# Recovering a hole width from a photoemission line

A photoemission line contains two lifetimes: that of the hole left behind, with width $\Gamma_i$, and that of the photoelectron on its way out, with width $\Gamma_f$. For bands that are straight across the line, scanned at fixed wavevector along the surface, the measured full width at half maximum is

$$\Gamma_m=\frac{\Gamma_i+|r|\,\Gamma_f}{|1-r|},\qquad r=\frac{v_{i\perp}}{v_{f\perp}},$$

where $v_{i\perp}$ and $v_{f\perp}$ are the group velocities of the hole band and the photoelectron along the surface normal. The numerator smears the two resonances; the denominator says how fast they separate as the energy is scanned. To extract $\Gamma_i$, one must supply $r$ and $\Gamma_f$. The magenta points belong to a model layered crystal with $\Gamma_i=0.1$ eV and $\Gamma_f=2$ eV.

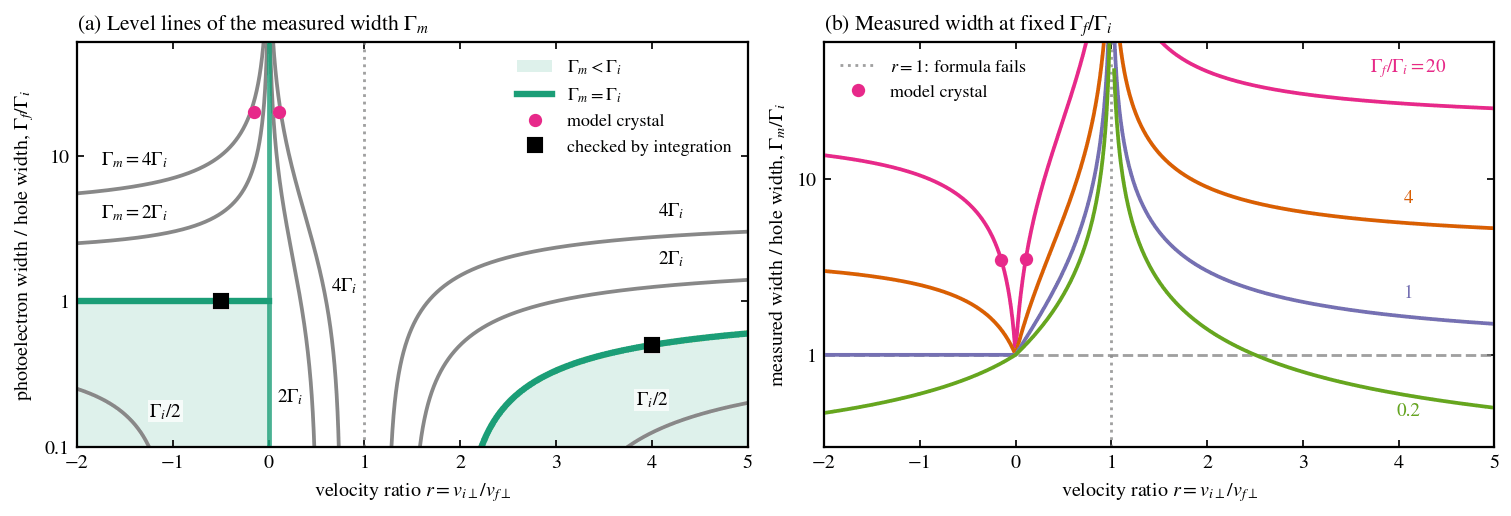

**1. At which velocity ratio can you do without $\Gamma_f$?**

Find where all four colours meet in panel (b). There the factor $|r|$ removes $\Gamma_f$ from the numerator, and the line shows the hole width directly. This is the setting for a two-dimensional state, which has no dispersion along the normal.

The edge of a three-dimensional band also has $v_{i\perp}=0$, but only at one point. Its curvature still turns the spread in perpendicular wavevector into an energy spread. For the model crystal's band edge, integration without surface reflection gives a line 17% wider than $\Gamma_i$.

**2. Why is the curve labelled 1 flat on the left but not on the right?**

For negative $r$ the formula is a true weighted mean, with weights $1/(1+|r|)$ for the hole and $|r|/(1+|r|)$ for the photoelectron. The mean of two equal widths is that same width, whatever the weights.

For $0<r<1$ the weights add up to $(1+r)/(1-r)$. At $r=0.5$ this is 3, which you can check on the same curve. The two resonances now move the same way during the scan, so a given smearing covers a larger energy range. At $r=1$ they no longer separate to first order, and band curvature, absent from the formula, must decide the shape.

**3. The magenta points in panel (b) lie at almost the same height. Do they give $\Gamma_i$ equally reliably?**

Solve the formula for the hole width, for $r<1$:

$$\Gamma_i=(1-r)\,\Gamma_m-|r|\,\Gamma_f .$$

In units of the true $\Gamma_i$, both points lie near 3.5 and $\Gamma_f=20$. Reading $r\approx-0.15$ and $r\approx0.11$ gives

- left: $1.15\times3.5-0.15\times20\approx1.0$
- right: $0.89\times3.5-0.11\times20\approx0.9$

Both agree with 1 within the reading error, but each is a small difference between larger numbers. If the assumed $\Gamma_f$ is 10% too large, the result falls by 0.3 on the left and by about 0.2 on the right. For this error the right-hand point is safer, although its line is no narrower.

The linear approximation is amplified too. On the left, the full integral over perpendicular wavevector gives a line 0.006 eV wider than the formula. Inserting that width raises the inferred $\Gamma_i$ by $1.15\times0.006\approx0.007$ eV, or 7%.

**4. Both black squares in panel (a) give $\Gamma_m=\Gamma_i$. How would you expose them as coincidences, and which is more fragile?**

Change $\Gamma_f$ alone, which means moving vertically in panel (a). Either square immediately leaves its teal line. Only the vertical teal line at $r=0$ can be followed all the way.

For fragility, differentiate:

$$\frac{\partial\Gamma_m}{\partial\Gamma_f}=\frac{|r|}{|1-r|}.$$

This is $1/3$ at the left square and $4/3$ at the right one. The left square therefore needs four times the increase in $\Gamma_f$ to double the measured width. Test this by going straight up from each square to the grey $2\Gamma_i$ line, then comparing the two increases in $\Gamma_f/\Gamma_i$. Subtract the axis values rather than comparing lengths on the page, because the scale is logarithmic.

A calculation can make this vertical move. In an experiment, a new photon energy generally changes $r$ as well as $\Gamma_f$ for a three-dimensional band. A two-dimensional state stays at $r=0$, so its width at normal emission should remain the same as $\Gamma_f$ varies.